\section*{How wide is a spacer on a tapered mandrel?}

\textbf{Question.} I coat polysilicon gates with 25 nm of conformal SiN. The gate walls lean 3$^\circ$ from vertical, so each gate is wider at its base. Then I etch straight down, a little longer than it takes to clear the flat areas. How wide, measured horizontally, is the spacer that stays on the wall? Before the etch I get $t/\cos a$ for a film of thickness $t$ and a lean $a$. What does a vertical etch take off a leaning film, and does the width depend on the height at which I measure it?

\bigskip
\textbf{Answer.} Let the etch remove a vertical depth $t(1+f)$, where $f$ is the overetch fraction. Below a rounded region at the top, the horizontal width is
\begin{equation}
w=\frac{t\,[1-(1+f)\sin a]}{\cos a},
\label{main}
\end{equation}
and it is the same at every height down to the substrate. Without overetch it becomes $t\tan(\pi/4-a/2)$. The derivation finds the outer surface of the film, lowers it by the etch depth, and measures what is left beside the wall.

\subsection*{1. Premises and coordinates}

The gate acts as the mandrel. It is a long straight line, so a cross-section suffices. Put the origin at its top right corner, with $x$ pointing away from the mandrel and $z$ pointing up. The top surface is $z=0$ for $x\le 0$, and the flat substrate surface is $z=-H$. The right wall runs down from the origin along
\begin{equation}
x=-z\tan a,\qquad -H\le z\le 0,\qquad 0<a<\frac{\pi}{2}.
\label{wall}
\end{equation}
Since $-z$ grows downwards, this wall makes the mandrel wider at its base. The left side is the mirror image.

The premises are these.
\begin{enumerate}
\item The film is conformal: it fills all points outside the mandrel and substrate whose distance to the nearest solid point is at most $t$. Thus $t$ is measured along the surface normal.
\item The etch is vertical and uniform. In each vertical column it removes film from the top down, to a total depth
\begin{equation}
d=t(1+f),\qquad f\ge 0 .
\label{depth}
\end{equation}
There is no sideways etching and no redeposition.
\item The etch does not attack the mandrel or the substrate.
\item Neighbouring lines stand far enough apart that a flat strip of film lies between their sidewall films.
\item The mandrel is tall enough that $H>d-t\sin a$.
\end{enumerate}
A depth $t$ clears the film from the flat surfaces, so $f$ measures the extra etch as a fraction of the film thickness.

\subsection*{2. The outer surface of the film}

\emph{Along the wall.} A unit vector pointing down the wall is $(\sin a,-\cos a)$. The unit normal pointing out of the mandrel is
\begin{equation}
\mathbf n=(\cos a,\ \sin a),
\end{equation}
because its scalar product with the wall direction is zero and its $x$ component is positive. A wall point at depth $v$ below the top is $(v\tan a,-v)$. Moving from there by $t$ along $\mathbf n$ gives
\begin{equation}
x=v\tan a+t\cos a,\qquad z=-v+t\sin a .
\end{equation}
The second relation gives $v=t\sin a-z$. Inserting it in the first gives
\begin{equation}
x=t\cos a+t\,\frac{\sin^2a}{\cos a}-z\tan a=\frac{t}{\cos a}-z\tan a .
\label{face}
\end{equation}
This is a line parallel to the wall, displaced horizontally by $t/\cos a$. That is the width before the etch.

The line (\ref{face}) is the film surface between two heights. Its upper end belongs to the wall point $v=0$ and lies at $z=t\sin a$. Its lower end lies at $z=t-H$, where it meets the flat film on the substrate. Between these ends the nearest solid point is indeed the foot of the normal on the wall: the whole mandrel lies behind the wall line, and the substrate is at a vertical distance $z+H\ge t$. The foot lies on the actual wall, since $v=t\sin a-z$ runs from $0$ to $H-t(1-\sin a)$, which is less than $H$.

\emph{Around the top corner.} The normal of the top surface points along $(0,1)$ and that of the wall along $\mathbf n$. For points in the wedge between these two directions, the corner itself is the nearest solid point of the mandrel. The film surface there is an arc of radius $t$ centred on the corner:
\begin{equation}
x=t\cos\theta,\qquad z=t\sin\theta,\qquad a\le\theta\le\frac{\pi}{2}.
\label{arc}
\end{equation}
By premise 5, $t\sin a>d-H\ge t-H$, so the arc is farther than $t$ from the substrate. At $\theta=a$ the arc joins the line (\ref{face}), since $t/\cos a-t\sin a\tan a=t\cos a$.

\emph{On the flats.} Above the mandrel the film surface is at $z=t$, and between the lines it is at $z=t-H$.

From the mandrel top outwards, the film surface therefore stays level, falls along the arc, falls along the line, and stays level again. Each column has one surface height $h(x)$. On the falling part each height $z$ with $t-H<z<t$ belongs to one position, which I call $X(z)$:
\begin{equation}
X(z)=\left\{
\begin{array}{ll}
\sqrt{t^2-z^2}, & t\sin a\le z<t,\\[4pt]
\displaystyle\frac{t}{\cos a}-z\tan a, & t-H<z\le t\sin a .
\end{array}\right.
\label{X}
\end{equation}

\subsection*{3. What the vertical etch removes}

Take a film point $(x,z)$. The mandrel has no overhang, so everything above this point up to $h(x)$ is film. The point survives if more than $d$ of film lies above it:
\begin{equation}
h(x)-z>d\quad\Longleftrightarrow\quad h(x)>z+d .
\label{survive}
\end{equation}

First apply this to the flats. On the mandrel top and between the lines, at most $t$ of film lies above any film point. Since $d\ge t$, nothing survives there.

Now take a height $z$ beside the wall, with $-H<z<0$. Then $z+d>t-H$, again because $d\ge t$. If $z+d<t$, the height $z+d$ lies on the falling part of the film surface. Since $h$ does not increase with $x$, condition (\ref{survive}) becomes $x<X(z+d)$. If $z+d\ge t$, no film survives at height $z$.

The new outer surface at height $z$ is thus the old one taken at height $z+d$. The wall at height $z$ is at $x=-z\tan a$ by (\ref{wall}). The horizontal width of the spacer is the difference,
\begin{equation}
w(z)=X(z+d)+z\tan a ,
\label{width}
\end{equation}
wherever this is positive.

\subsection*{4. The width along the straight part}

Use the straight branch of (\ref{X}). It applies when $z+d\le t\sin a$, that is, for
\begin{equation}
-H<z\le-(d-t\sin a).
\label{range}
\end{equation}
Premise 5 guarantees that this range is not empty. Substitution in (\ref{width}) gives
\begin{equation}
w=\frac{t}{\cos a}-(z+d)\tan a+z\tan a=\frac{t}{\cos a}-d\tan a .
\label{twoterms}
\end{equation}
The height $z$ cancels, because the lowered film surface is still parallel to the wall. With $d=t(1+f)$ and $\tan a=\sin a/\cos a$,
\begin{equation}
w=\frac{t}{\cos a}-\frac{t(1+f)\sin a}{\cos a}
=\frac{t\,[1-(1+f)\sin a]}{\cos a},
\end{equation}
which is (\ref{main}).

Equation (\ref{twoterms}) answers the question about the etch. Lowering a leaning surface by $d$ moves it sideways by $d\tan a$ towards the mandrel. The spacer becomes narrower although no sideways etching takes place.

Measured along the wall normal, the remaining thickness is
\begin{equation}
w\cos a=t-d\sin a ,
\end{equation}
since $d\sin a$ is the component of the downward displacement $d$ along the inward normal.

\subsection*{5. The form without overetch}

For $f=0$ the width is $t(1-\sin a)/\cos a$. The half-angle identity
\begin{equation}
\tan\frac{\varphi}{2}=\frac{1-\cos\varphi}{\sin\varphi}
\label{half}
\end{equation}
with $\varphi=\pi/2-a$ has $\cos\varphi=\sin a$ and $\sin\varphi=\cos a$. Therefore
\begin{equation}
w\big|_{f=0}=t\tan\left(\frac{\pi}{4}-\frac{a}{2}\right).
\label{noover}
\end{equation}
As $a\to0$, both (\ref{main}) and (\ref{noover}) tend to $t$, the width on a vertical wall.

\subsection*{6. The top-corner region}

Above the range (\ref{range}), the new outer surface comes from the arc. Write $z+d=t\sin\theta$ with $a\le\theta<\pi/2$, so that $X(z+d)=t\cos\theta$. Equation (\ref{width}) becomes
\begin{equation}
w=t\cos\theta+(t\sin\theta-d)\tan a .
\end{equation}
Put the terms over $\cos a$ and use $\cos\theta\cos a+\sin\theta\sin a=\cos(\theta-a)$:
\begin{equation}
w=\frac{t\cos(\theta-a)-d\sin a}{\cos a}.
\label{corner}
\end{equation}
At $\theta=a$ this equals the straight-wall width (\ref{main}). As $\theta$ grows, the height $z$ grows and $\cos(\theta-a)$ falls, so the spacer narrows steadily towards its tip.

The tip is where $w=0$. Equation (\ref{corner}) gives $\cos(\theta-a)=(1+f)\sin a$, hence
\begin{equation}
\theta_{\mathrm{tip}}=a+\arccos[(1+f)\sin a].
\label{tip}
\end{equation}
This requires $(1+f)\sin a<1$. Since $f\ge0$, the arccosine is at most $\arccos(\sin a)=\pi/2-a$, so $\theta_{\mathrm{tip}}\le\pi/2$ and the tip belongs to the arc. Its depth below the mandrel top is
\begin{equation}
s=d-t\sin\theta_{\mathrm{tip}} .
\label{recess}
\end{equation}
Without overetch, $\theta_{\mathrm{tip}}=\pi/2$ and $d=t$, so $s=0$: the tip is level with the mandrel top.

If $(1+f)\sin a\ge1$, the straight-wall expression is zero or negative. The expression (\ref{corner}) is no larger, so no spacer is left at any height. The condition for a spacer is therefore
\begin{equation}
(1+f)\sin a<1 .
\label{exist}
\end{equation}

\subsection*{7. What this means for the process window}

\emph{Loss of width.} Subtract (\ref{main}) from $t$ and use (\ref{half}) with $\varphi=a$ in the form $1-\cos a=\sin a\tan(a/2)$:
\begin{equation}
t-w=\frac{t\,[(1+f)\sin a-(1-\cos a)]}{\cos a}
=t\tan a\left[1+f-\tan\frac{a}{2}\right].
\label{loss}
\end{equation}
For $0<a<\pi/2$ the tangent of $a/2$ is less than 1, so the bracket is positive. A wall that is wider at its base thus gives a spacer narrower than the deposited thickness, even though the unetched film is horizontally wider than $t$.

\emph{Sensitivity to lean and overetch.} Differentiating $w=t/\cos a-t(1+f)\tan a$ at fixed $t$ gives
\begin{equation}
\frac{\partial w}{\partial a}=-\frac{t\,(1+f-\sin a)}{\cos^2a},
\qquad
\frac{\partial w}{\partial f}=-t\tan a .
\label{sens}
\end{equation}
Both derivatives are negative. More lean and more overetch each narrow the spacer, and the effect of overetch vanishes as the wall becomes vertical.

\emph{Film thickness for a target width.} If the spacer must have width $W$ at a fixed overetch fraction, solving (\ref{main}) for the thickness gives
\begin{equation}
t_W=\frac{W\cos a}{1-(1+f)\sin a}.
\label{target}
\end{equation}
The denominator is positive by (\ref{exist}).

\subsection*{8. Your gates in numbers}

Your data are $t=25$ nm and $a=3^\circ$. For the rest I assume an overetch fraction $f=0.2$ and a gate height $H=100$ nm. The results below are those of this model.

The etch depth is $d=30$ nm. The straight part of the spacer starts $d-t\sin a=28.7$ nm below the gate top. This is less than $H$, so premise 5 holds. Condition (\ref{exist}) holds too, with $(1+f)\sin a=0.0628$.

Equation (\ref{twoterms}) then gives
\begin{equation}
w=(25.03-1.57)\ \mathrm{nm}=23.46\ \mathrm{nm}.
\end{equation}
The first term is the horizontal film width you found, and the second is the sideways shift caused by the vertical etch. Without overetch, (\ref{noover}) gives 23.72 nm.

How does the width change if the walls lean more or less than yours? The plot shows the horizontal width on the straight part of the wall against the lean $a$ for $t=25$ nm, before the etch and after it with $f=0$, 0.2 and 0.5. With growing lean the unetched film becomes slightly wider while the spacer becomes narrower, and the curves for different overetch, which start together at the vertical wall, spread apart.

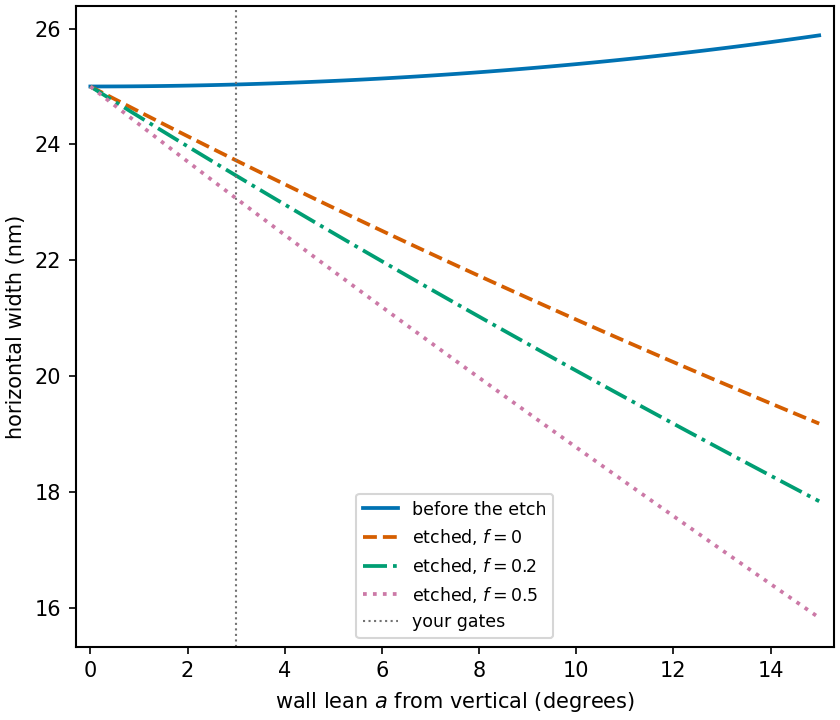

The tip of the spacer lies 5.00 nm below the gate top, by (\ref{recess}). Around this lean, (\ref{sens}) gives a loss of 0.50 nm of width per additional degree. To obtain a spacer 25 nm wide at the same lean and overetch fraction, (\ref{target}) calls for a film of 26.64 nm.